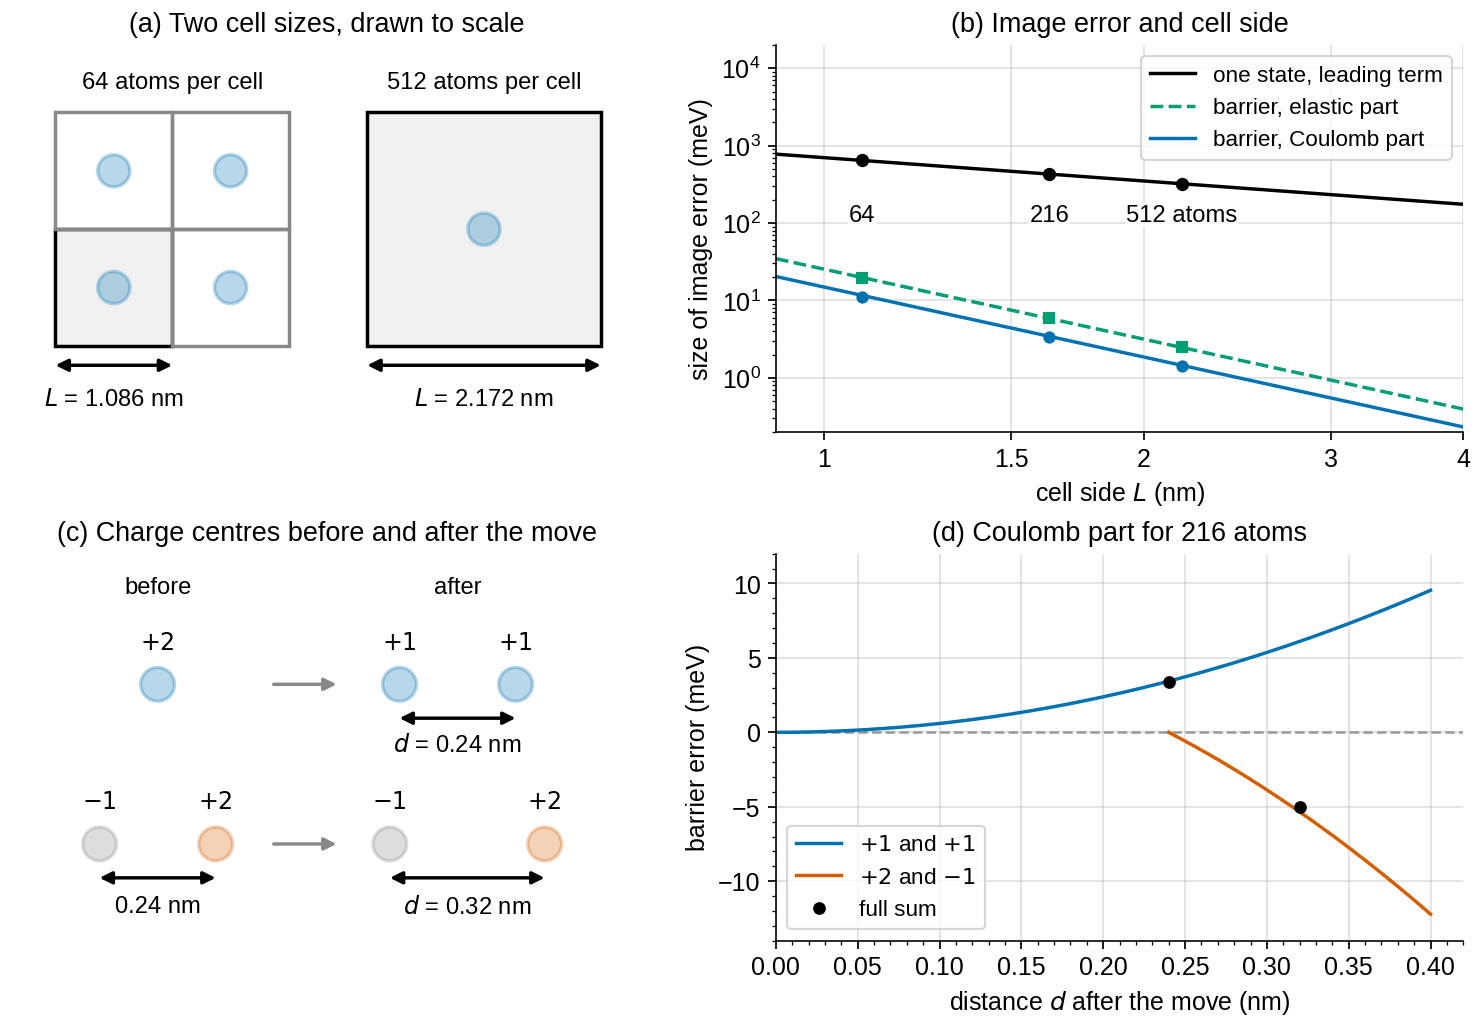

The image-error sums are in: a +2 defect in a silicon-like crystal, with rough silicon constants and invented defect parameters. The computer repeats the cell forever, so the defect feels copies of itself. The barrier is the energy midway through a hop minus the energy at rest.

In (b), I follow the dots from 64 to 512 atoms, which doubles the side $L$. The black ones drop by half. The blue ones go from about 11 to 1.4 meV, a factor of about 8, and the green squares keep pace. So one state's error goes as $1/L$, but the barrier's as $1/L^3$.

Idea: the big $1/L$ term knows only the total charge. That stays +2 during the hop, so the subtraction removes it. What survives on the Coulomb side must depend on how far apart the charges sit, a distance $d$. Coulomb energy is charge × charge over length, and in a cubic cell left and right are equivalent, so $d$ should enter first as $d^2$. To keep the units right:

$$\frac{1}{L}\times\left(\frac{d}{L}\right)^2=\frac{d^2}{L^3}$$

Test on the full-sum dots in (d). My defect, splitting into +1 and +1, gives 3.4 meV at 0.24 nm. The other dot is a +2 charge moving from 0.24 to 0.32 nm from a fixed −1. Charge product −2, so I predict:

$$3.4\times(-2)\times\frac{0.32^2-0.24^2}{0.24^2}\approx-5.3\ \text{meV}$$

The dot says −5.0; plain $d$ would give −2.3.

The elastic part has another cause, the strain fields of the copies, but these fade as 1/distance³, so it gets the same power of $L$.

Now a cell I haven't run. How many atoms bring the barrier's image error down to 1 meV? Both parts raise the barrier, so at 512 atoms they add:

$$2.5+1.4=3.9\ \text{meV}$$

$L^3$ is the volume, so I need 3.9 times as many atoms: about 2000. The side grows only by $\sqrt[3]{3.9}\approx1.57$, to 3.4 nm. (This leaves out orbitals overlapping between cells, which could add a larger error.)

Last step, with a ruler: up from 3.4 nm to the black line in (b). Each of the two energies is still wrong by about that much, while their difference is good to 1 meV.